Phantom rubber modulus of an epoxy-amine network against conversion

RESULT AND CONVENTIONS

A diamine carries four N–H hydrogens and is written A4. A diepoxide carries two epoxide groups and is written B2. Each reaction joins one A site to one B site. The symbols are:

c = amount of A4 molecules per volume, all of them counted, whether bound or free
p = fraction of A sites that have reacted
r = ratio of A sites to B sites at the start
F = probability that an arm of an A4 molecule, followed outwards, leads to a finite branch; an unreacted arm counts as finite
G = equilibrium shear modulus, R = gas constant, T = absolute temperature

Every reacted A site uses one B site, so the conversion of B is rp. Both p and rp lie between 0 and 1.

The phantom modulus past the gel point, rp² > 1/3, is

G = cRT (1 − F)³ (1 + F), with F = √(1/(rp²) − 3/4) − 1/2.   (1)

For rp² ≤ 1/3, F = 1 and G = 0. Just past the gel point G grows as the cube of the distance from it. That cube is the leading term of (1), and it does not replace (1) at high conversion.

"Phantom" means that the molecules act as Gaussian springs which pass freely through one another. A Gaussian spring whose free ends have a separation of variance s² per Cartesian component has the spring constant kT/s², where k is the Boltzmann constant.

ROUTE 1: COUNT JUNCTIONS AND STRANDS IN THE FINISHED NETWORK

Step 1. The finite-branch probability.
Sites react at random and independently, and finite branches contain no rings. Follow one arm of an A4 molecule outwards.

• With probability 1 − p the arm is unreacted, and the branch is finite.
• With probability p it leads to a B2 molecule. The far end of that molecule is unreacted with probability 1 − rp, and the branch is again finite.
• With probability rp the far end leads to another A4 molecule. The branch is then finite if all three remaining arms are finite, which has probability F³.

Adding the cases gives

F = 1 − p + p(1 − rp + rp F³) = 1 − q + qF³, with q = rp².   (2)

Moving all terms to one side and factoring gives

(F − 1)(qF² + qF − 1 + q) = 0.

One root is F = 1. The other factor reads F² + F = 1/q − 1, and its positive root is F = √(1/q − 3/4) − 1/2.

To choose between the roots, let f(n) be the probability that the branch ends within n generations of A4 molecules. Then f(0) = 0 and f(n+1) = 1 − q + q f(n)³. This sequence rises to the smallest non-negative root of (2). The second root is below 1 when 1/q < 3, so the gel point is q = 1/3, and beyond it F takes the value in (1).

Step 2. Junctions and strands.
An A4 molecule with three or four infinite arms is an elastically active junction. With two infinite arms it is a link within a strand. With one it belongs to a dangling end, and with none to the sol. The arms are independent, so the probabilities of three and four infinite arms are

P₃ = 4F(1 − F)³ and P₄ = (1 − F)⁴.

The amount of junctions per volume is μ = c(P₃ + P₄). Each strand has two ends, and each end sits on a junction, so the amount of strands per volume is ν = c(3P₃ + 4P₄)/2.

Step 3. Modulus of a phantom network.
Consider one Cartesian component. Let strand i have spring constant kᵢ and end-to-end component xᵢ = Xᵢ + δᵢ, where Xᵢ is the time average and δᵢ the thermal fluctuation. A few junctions are fixed to the walls, and their number per volume tends to zero in a large specimen.

The springs are linear. When the walls deform affinely with stretch λ, the mean positions that balance all forces therefore deform affinely too, and Xᵢ becomes λXᵢ. The fluctuations do not depend on λ. The part of the free energy that depends on λ is

½ λ² Σ kᵢXᵢ².

Two sums fix its size.

• Total. When the network forms, the strands have on average the dimensions of free Gaussian springs. Hence Σ kᵢ⟨xᵢ²⟩ = kT × (number of strands).
• Fluctuation. The energy ½ Σ kᵢδᵢ² is a quadratic form in the coordinates of the free junctions. Equipartition gives it kT/2 per coordinate. Hence Σ kᵢ⟨δᵢ²⟩ = kT × (number of junctions).

Since ⟨xᵢ²⟩ = Xᵢ² + ⟨δᵢ²⟩, the difference is Σ kᵢXᵢ² = kT × (strands − junctions). Summed over three components and divided by the volume, the free energy of deformation is

W = ½(ν − μ)RT (λ₁² + λ₂² + λ₃² − 3).   (3)

In a simple shear γ at constant volume the last bracket equals γ². Then W = ½Gγ², so G = (ν − μ)RT.

Step 4. Combine.
ν − μ = c(P₃/2 + P₄) = c(1 − F)³(2F + 1 − F) = c(1 − F)³(1 + F).

Multiplying by RT gives (1).

ROUTE 2: FOLLOW THE CURE BOND BY BOND

This route classifies no junctions and follows no arms. It asks how fast bonds form between two points that already belong to the gel, and how much modulus each such bond adds.

Step 1. What one bond adds.
A bond that attaches a finite cluster to the gel, or to another finite cluster, adds no term that depends on deformation: the cluster is free to move, and integrating over its position removes λ.

A bond between two gel points is different. Before it forms, one component of their separation is Gaussian with mean m and variance v. Let the bond be a Gaussian spring of variance s². Averaging the bond's Boltzmann weight over the separation multiplies the partition function, per component, by a factor proportional to

exp[−m²/(2(v + s²))].   (4)

Under an affine deformation of the walls m becomes λm, while v and s² stay as they are. The bond therefore adds the free energy kTλ²m²/(2(v + s²)) per component.

The same factor (4), taken at λ = 1, is the relative probability that the bond forms in the undeformed specimen. The mean separations of candidate pairs are spread uniformly in space. Among the bonds that do form, m is then Gaussian with variance v + s², so ⟨m²⟩ = v + s². The average free energy added is kTλ²/2 per component. By the shear argument below (3), each gel–gel bond in a volume V adds kT/V to G. One mole of such bonds per volume adds RT.

The free energy of the final network is the sum of these successive additions, because each new factor multiplies the partition function left by the previous bonds.

Step 2. Rate equation for finite clusters.
Let A and B be the concentrations of all unreacted sites, including those on the gel. Choose the time scale t so that bonds form at the rate AB. Then dA/dt = dB/dt = −AB, with

A = 4c(1 − p), B = (4c/r)(1 − rp), 4c dp/dt = AB.   (5)

Let n(a,b) be the concentration of finite clusters with a free A sites and b free B sites. Collect them in N(x,y,t) = Σ n(a,b) xᵃ yᵇ, and write u = ∂N/∂x and v = ∂N/∂y; from here on v has this meaning. Two finite clusters merge by losing one A and one B site, and a cluster is lost when any of its sites reacts:

∂N/∂t = uv − xBu − yAv.   (6)

At the start N = cx⁴ + (2c/r)y², since there are 2c/r moles of B2 per volume.

Step 3. Solve it along curves.
Differentiate (6) with respect to x, and use ∂v/∂x = ∂u/∂y:

∂u/∂t + (xB − v) ∂u/∂x + (yA − u) ∂u/∂y = −Bu.

Differentiation with respect to y gives the same left side with v in place of u, and −Av on the right. Along curves that obey

dx/dt = xB − v, dy/dt = yA − u,

the slopes thus follow du/dt = −Bu and dv/dt = −Av. Let a curve start at (x₀, y₀). From (5), B dt = dp/(1 − p) and A dt = r dp/(1 − rp), so

u = 4c x₀³(1 − p), v = (4c/r) y₀(1 − rp).   (7)

Inserting (7) and integrating over p gives

x(1 − p) = x₀ − p y₀, y(1 − rp) = y₀ − rp x₀³.   (8)

The free sites on finite clusters are the slopes u and v at x = y = 1. Approach this point from x, y < 1, where the sum for N converges. Eliminating y₀ from (8) gives

x₀ = (1 − p)x + p(1 − rp)y + rp² x₀³.

For 0 < x, y < 1 and p, rp < 1, the right side is convex in x₀, positive at x₀ = 0 and below 1 at x₀ = 1. There is then one root between 0 and 1. By (8), x and y each change monotonically along the curve, so the curve stays inside the region of convergence. As x and y tend to 1, x₀ tends to the smallest root in that interval of

x₀ = 1 − q + q x₀³, q = rp².

The smallest root is 1 up to q = 1/3. Beyond it, division by x₀ − 1 leaves q(1 + x₀ + x₀²) = 1, whose positive solution is the F of (1). Here F³ has a kinetic meaning: by (5) and (7) it is the fraction of free A sites that sit on finite clusters.

Step 4. Add up the gel–gel bonds.
The free A sites on the gel are A − u = A(1 − F³). The free B sites on the gel are B − v = B(1 − y₀), and (8) at y = 1 gives 1 − y₀ = rp(1 − F³). Gel–gel bonds form at the rate (A − u)(B − v). With 4c dp = AB dt,

dG/dp = 4cRT rp (1 − F³)².   (9)

Since dq = 2rp dp, this is dG/dq = 2cRT(1 − F³)². Now change the variable from q to F with

q = 1/(1 + F + F²), dq/dF = −(1 + 2F)/(1 + F + F²)², 1 − F³ = (1 − F)(1 + F + F²).

The factors 1 + F + F² cancel:

dG/dF = −2cRT(1 − F)²(1 + 2F).

The modulus is zero at the gel point, where F = 1. Integration from there gives

G = 2cRT ∫ (1 − z)²(1 + 2z) dz, from z = F to z = 1,
G = cRT(1 − F)³(1 + F).

This is (1) again. The end points p = 1 and rp = 1 follow by continuity.

WHAT EACH ROUTE ASSUMES

Both routes assume:
• All A sites are equally reactive, whether or not the other hydrogen on the same nitrogen has reacted. All B sites are equally reactive too.
• A reacts with B and nothing else reacts.
• Finite clusters contain no rings.
• The network is in rubbery equilibrium at T. Its springs are Gaussian and phantom, with variances independent of temperature, and the volume is constant.

Route 1 assumes in addition:
• The arms of a molecule in the finished network are statistically independent.
• Strands between active junctions have, on average, free Gaussian dimensions when the network forms.
It needs no rate law and no order of bond formation.

Route 2 assumes in addition:
• Any free A site meets any free B site with the same rate constant. This constant may change during cure, because the time scale drops out of (9).
• The specimen is undeformed during cure, and candidate gel pairs have uniformly spread mean separations.
It needs no count of strands or junctions.

WORKED CASE: DGEBA AND A DIAMINE

Take DGEBA, C₂₁H₂₄O₄, with a molecular mass of 340.4 amu, and 4,4′-diaminodiphenylmethane, C₁₃H₁₄N₂, with 198.3 amu. The mixture is stoichiometric, r = 1, and the temperature is 200 °C, or 473.15 K. The density at this temperature is an assumed 1.1 g/cm³, so the moduli below are those of the model.

Each A4 molecule comes with 2/r molecules of B2. With N_A the Avogadro constant,

c = ρ/[N_A(m_A + 2m_B/r)] = 1250 mol/m³,
cRT = 4.92 MPa.

At p = 0.95:
rp² = 0.9025
F = 0.0984
P₃ = 0.288, P₄ = 0.661
G = 0.805 × cRT = 3.96 MPa

Numerical integration of (9) from the gel point to this conversion gives 3.96 MPa, in agreement with the junction count.

The gel point is at p = 1/√(3r) = 0.577. Past it, equation (1) gives:

p | F | G/(cRT) | G in MPa
0.6 | 0.924 | 8.45 × 10⁻⁴ | 0.00416
0.7 | 0.636 | 0.0788 | 0.388
0.8 | 0.401 | 0.301 | 1.48
0.9 | 0.196 | 0.621 | 3.06
0.95 | 0.0984 | 0.805 | 3.96
1 | 0 | 1 | 4.92

At full conversion of this stoichiometric mixture F = 0, so every A4 molecule is a four-arm junction and G = cRT. At p = 0.95 the modulus is 80.5 percent of that value.

THE CUBE LAW AND ITS PLACE

Measure the distance past gelation by w = 3rp² − 1. Expanding F about w = 0 gives 1 − F = w + terms of order w². Since 1 + F tends to 2,

G → 2cRT w³ as w → 0.

In terms of conversion at fixed r, let d = p/p_gel − 1 with p_gel = 1/√(3r). Then w = 2d + d², and the leading term is G → 16cRT d³.

At p = 0.95 the leading term 2cRT w³ would give 49.0 MPa, above the 3.96 MPa of the full formula. A modulus at this conversion therefore has to be computed from (1).

The expansion of (1) about w = 0 is illustrated by plotting G and its leading term against w, for the DGEBA mixture with r = 1 at 200 °C and the assumed density of 1.1 g/cm³. The two curves draw together towards the gel point. Farther from it the cube law rises increasingly above the full formula, and at the marked conversion p = 0.95 it is too high by a factor of 12.

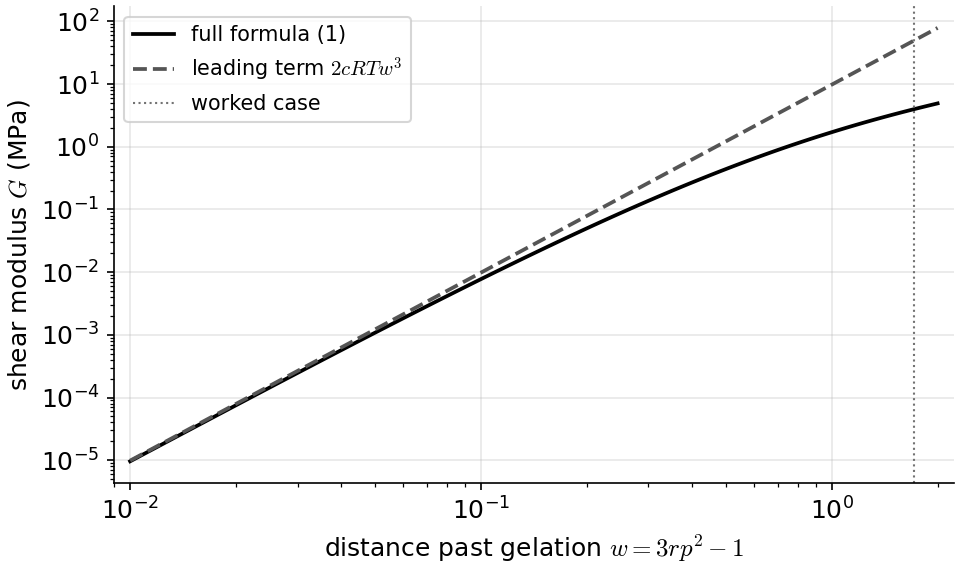

